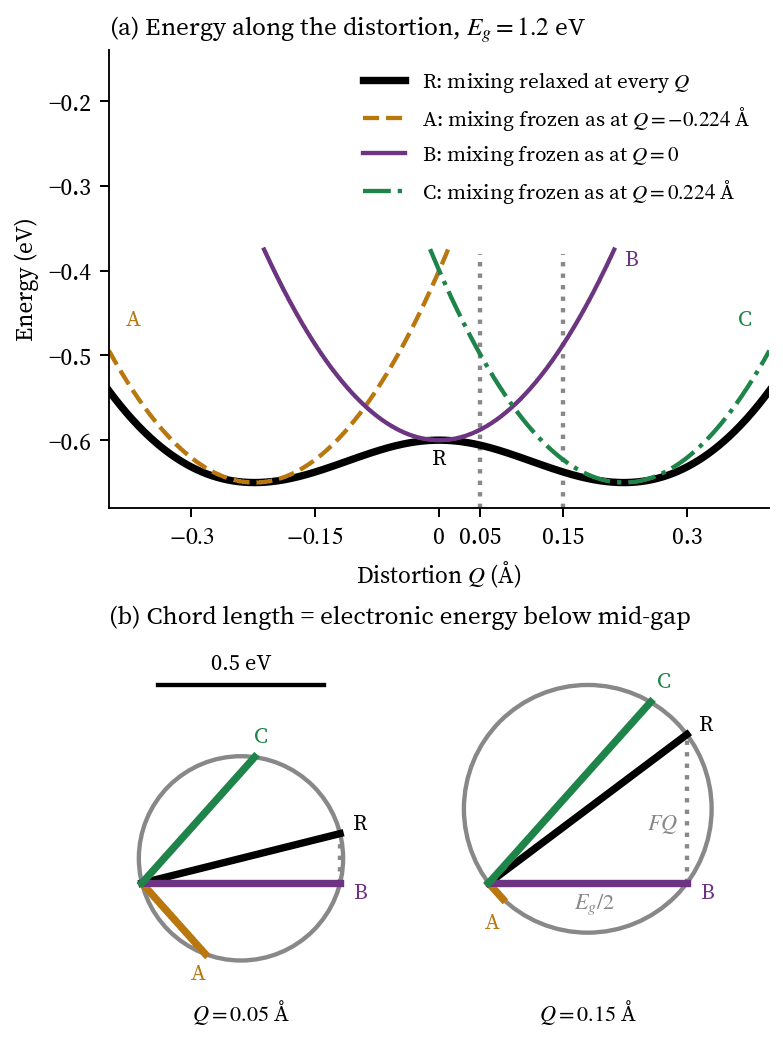

**Frozen and relaxed mixing.** In the pseudo-Jahn–Teller effect, a distortion $Q$ mixes an occupied electronic level with a nearby empty one. The example is a model with one electron, two levels separated by $E_g$ at $Q=0$, and a coupling $FQ$ between them. Curve R lets the electron choose its best mixture at every $Q$. Curves A, B and C each keep one fixed mixture, and each is the best of the three over its own range of distortion.

Panel (b) shows what decides the ranking. A mixture fixes the direction of a chord, and the chord's length is the electronic energy gained relative to mid-gap. The relaxed mixture R is always the diameter, the longest chord available. A frozen mixture at an angle $\delta$ to it gains only $\cos\delta$ times as much. The elastic energy is the same for all four curves, so the best frozen choice is the chord closest in direction to R.

- **B, the unmixed state,** suits small distortions. Its chord has the same length in both circles, because without mixing the coupling yields nothing. Curve B is therefore the bare elastic parabola. At $Q=0.15$ Å it lies about 0.15 eV above R, which is the difference between their chords.
- **C, the mixture of the right-hand well,** suits larger positive distortions. It takes over from B where the diameter bisects the angle between their chords, which is the crossing of the two curves in panel (a).
- **A** is the mirror image of C and serves the left-hand well. On the right its chord shrinks as it approaches a right angle to R.

Switching to the lowest frozen curve at each $Q$ does not recover R. At the crossing of B and C, the best available choice is still about 0.06 eV too high. Compare this with the height of R's central barrier above its wells: the error is the larger of the two. The patched curve also has a minimum at $Q=0$, exactly where R has a maximum.

The reason is the order of the error. Near the point where a frozen mixture is exact, $\delta$ grows in proportion to the displacement, and the lost energy grows as $\delta^2$. Energy and slope are then correct at that point, but curvature is not. All three frozen parabolas have the same curvature, which can be estimated from B: a rise of about 0.11 eV at 0.15 Å gives $2\times0.11/0.15^2\approx10$ eV/Å$^2$. Relaxation lowers this value everywhere, to about 5.6 eV/Å$^2$ in the wells and to a negative value at $Q=0$. A frozen mixture can thus supply the energy and force at its own reference geometry, while stiffness and stability require the electronic response.